# A one-mode model of the Helfand–Tagami interface

I model a flat polystyrene/polyisoprene interface at the annealing temperature by a symmetric pair of melts, A and B. I let the interface have one degree of freedom, its width $W$, and minimise the free energy over it. Then I minimise over all profiles and compare.

## Premises and conventions

- Both species are Gaussian chains with segment density $\rho$ and statistical segment length $a$, so $N$ segments have mean-square end-to-end distance $Na^2$.
- The melt is incompressible: $\phi_A+\phi_B=1$. I write $\phi=\phi_A$, with $\phi\to0$ at $z\to-\infty$ and $\phi\to1$ at $z\to+\infty$.
- Contacts cost $kT\rho\,\chi\,\phi_A\phi_B$ per volume, which defines $\chi$.
- I take $N\to\infty$ in a slab of fixed thickness, then let the slab grow. Translational entropy and chain-end terms per segment vanish in the first limit.

In a field $U$ (in units of $kT$ per segment) an infinite chain is governed by its nodeless ground state $q$:

$$-\frac{a^2}{6}q''+Uq=Eq,\qquad \phi_{\rm chain}=q^2 .$$

The free energy per segment is $E$, in units of $kT$. Subtracting the field energy leaves the conformational part, with density $kT\rho(E-U)q^2=-kT\rho(a^2/6)\,qq''$. I integrate by parts with $q'=0$ at the outer faces and add the contacts:

$$\frac{F}{kT\rho\,\mathcal A}=\int\left[\frac{a^2}{6}\left(q_A'^2+q_B'^2\right)+\chi q_A^2q_B^2\right]dz,\qquad q_A^2+q_B^2=1 .$$

Here $\mathcal A$ is the area. Both pure phases have zero free-energy density on this scale, so the minimum of $F/\mathcal A$ is the tension $\gamma$.

## One mode, solved in closed form

My trial profile is

$$\phi(z)=\tfrac12\left[1+\tanh(2z/W)\right],\qquad \phi'=\frac{4}{W}\phi(1-\phi).$$

Its slope at the centre is $1/W$, which fixes the meaning of the width. Two short steps give the energy.

**Stretching.** From $q_A=\sqrt\phi$ and $q_B=\sqrt{1-\phi}$,

$$q_A'^2+q_B'^2=\frac{\phi'^2}{4\phi(1-\phi)}=\frac{4}{W^2}\phi(1-\phi).$$

**Overlap.** Changing variable from $z$ to $\phi$,

$$\int\phi(1-\phi)\,dz=\frac W4\int_0^1d\phi=\frac W4 .$$

The whole model is therefore a function of one number:

$$\boxed{\frac{F(W)}{kT\rho\,\mathcal A}=\frac{a^2}{6W}+\frac{\chi W}{4}}$$

The first term favours a broad interface, the second a sharp one. Setting the derivative to zero gives $W^2=4a^2/(6\chi)$. The second derivative, $a^2/(3W^3)$, is positive, so this is the minimum:

$$w=\frac{2a}{\sqrt{6\chi}},\qquad \gamma=kT\rho\,a\sqrt{\frac{\chi}{6}} .$$

At the minimum the two terms are equal, each $\gamma/2$. For a width $W=sw$ the energy is

$$\frac{F(sw)}{\gamma\mathcal A}=\frac12\left(s+\frac1s\right),$$

so halving and doubling the width cost the same.

Stretching falls with width while the contact energy rises, and the two curves cross at $s=1$, directly below the minimum of their sum. All three energies are plotted in units of $\gamma\mathcal A$ against $s=W/w$, so the curves are the same for every choice of $a$, $\chi$, $\rho$ and $T$. The total climbs steeply towards narrow interfaces, where stretching dominates, and more gently towards broad ones, where contacts do.

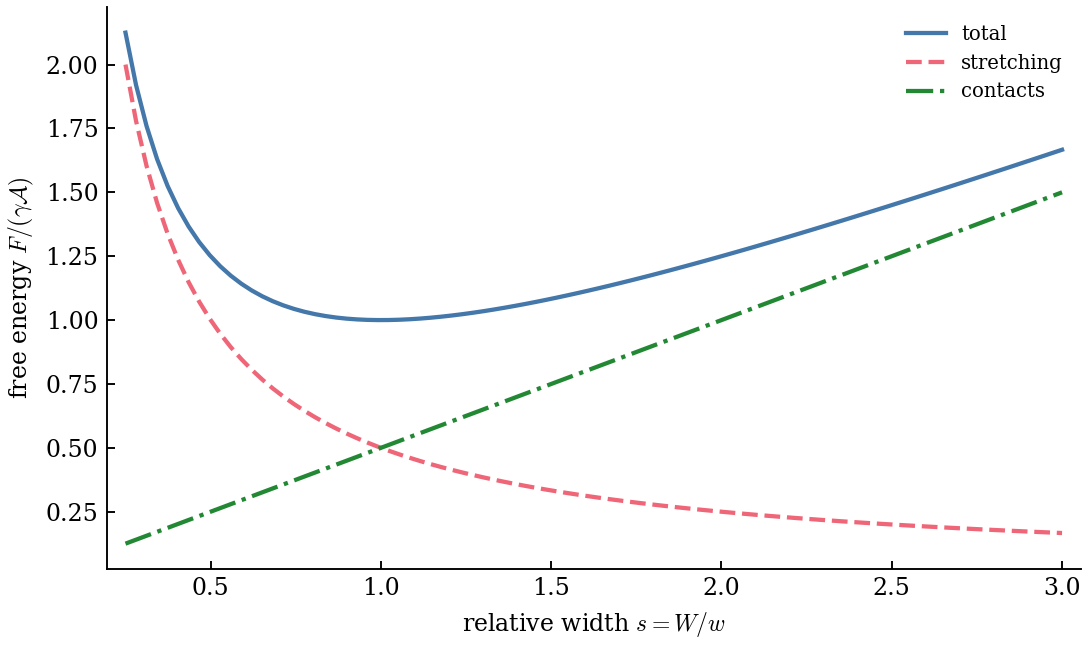

## Numbers for the model pair

I set the annealing temperature to 420 K and assume $a$ = 0.7 nm, $\rho$ = 7 nm⁻³ and $\chi$ = 0.08. The results belong to this model pair:

- width $w$ = 2.02 nm
- tension $\gamma$ = 0.00328 J/m²

Moving the single coordinate away from its optimum gives:

| Width | $W$ (nm) | Stretching (J/m²) | Contacts (J/m²) | Total (J/m²) |
|---|---:|---:|---:|---:|
| $w/2$ | 1.01 | 0.00328 | 8.20 × 10⁻⁴ | 0.00410 |
| $w$ | 2.02 | 0.00164 | 0.00164 | 0.00328 |
| $2w$ | 4.04 | 8.20 × 10⁻⁴ | 0.00328 | 0.00410 |

For a pattern edge I also want the distance over which $\phi$ rises from one tenth to nine tenths. The upper point satisfies $\tanh(2z/w)=4/5$, so $z=(w/2)\ln3$. By symmetry the full distance is $w\ln3$, here 2.22 nm.

## Comparison with the general statement

The trial form fixed the shape in advance. To release it, I write $q_A=\sin\theta$ and $q_B=\cos\theta$, with $0\le\theta\le\pi/2$. Incompressibility then holds for every function $\theta(z)$, and the integrand becomes

$$\frac{a^2}{6}\theta'^2+\chi\sin^2\theta\cos^2\theta
=\left(\frac{a\theta'}{\sqrt6}-\sqrt\chi\,\sin\theta\cos\theta\right)^2
+a\sqrt{\frac{\chi}{6}}\,\frac{d}{dz}\sin^2\theta .$$

The last term integrates to $a\sqrt{\chi/6}$ for every profile joining pure B to pure A. The square is non-negative. Hence

$$\frac{F}{\mathcal A}\ge kT\rho\,a\sqrt{\frac{\chi}{6}} .$$

Equality requires the square to vanish everywhere:

$$\theta'=\frac{\sqrt{6\chi}}{a}\sin\theta\cos\theta
\quad\Longrightarrow\quad
\phi'=\frac{2\sqrt{6\chi}}{a}\phi(1-\phi)=\frac4w\phi(1-\phi).$$

With $\phi(0)=1/2$ the solution is $\phi=\frac12[1+\tanh(2z/w)]$. The one-mode minimum is thus the minimum over all profiles, in both shape and tension.

### A wrong shape for contrast

I let $\theta$ rise linearly from $0$ to $\pi/2$ over a length $D$. The average of $\sin^2\theta\cos^2\theta$ on the ramp is $1/8$, so

$$\frac{F_{\rm ramp}}{kT\rho\,\mathcal A}=\frac{\pi^2a^2}{24D}+\frac{\chi D}{8},\qquad
D_*=\frac{\pi a}{\sqrt{3\chi}},\qquad
\frac{F_{\rm ramp}(D_*)}{\gamma\mathcal A}=\frac{\pi}{2\sqrt2}.$$

This ratio is 1.111. The ramp also has one mode, but even at its best length it stays above the bound.

### Back to the chains

The profile must also solve the ground-state equation of each species. Stationarity of $F$ under incompressibility gives the fields $U_A=\chi\phi_B+\xi$ and $U_B=\chi\phi_A+\xi$, with one common pressure field $\xi(z)$. I set the field felt by each species to zero in its own bulk, so $E=0$ for both. Inserting the tanh profile into $U=(a^2/6)q''/q$ gives, for A and for B alike,

$$\xi(z)=-3\chi\,\phi_A\phi_B .$$

One pressure field serves both equations, which closes the self-consistent solution.

## What the two formulas imply together

Multiplying width and tension eliminates $\chi$:

$$\gamma w=\frac{kT\rho a^2}{3}.$$

At fixed $T$, $\rho$ and $a$, a fourfold $\chi$ halves the width and doubles the tension. For the model pair, that change gives a width of 1.01 nm and a tension of 0.00656 J/m².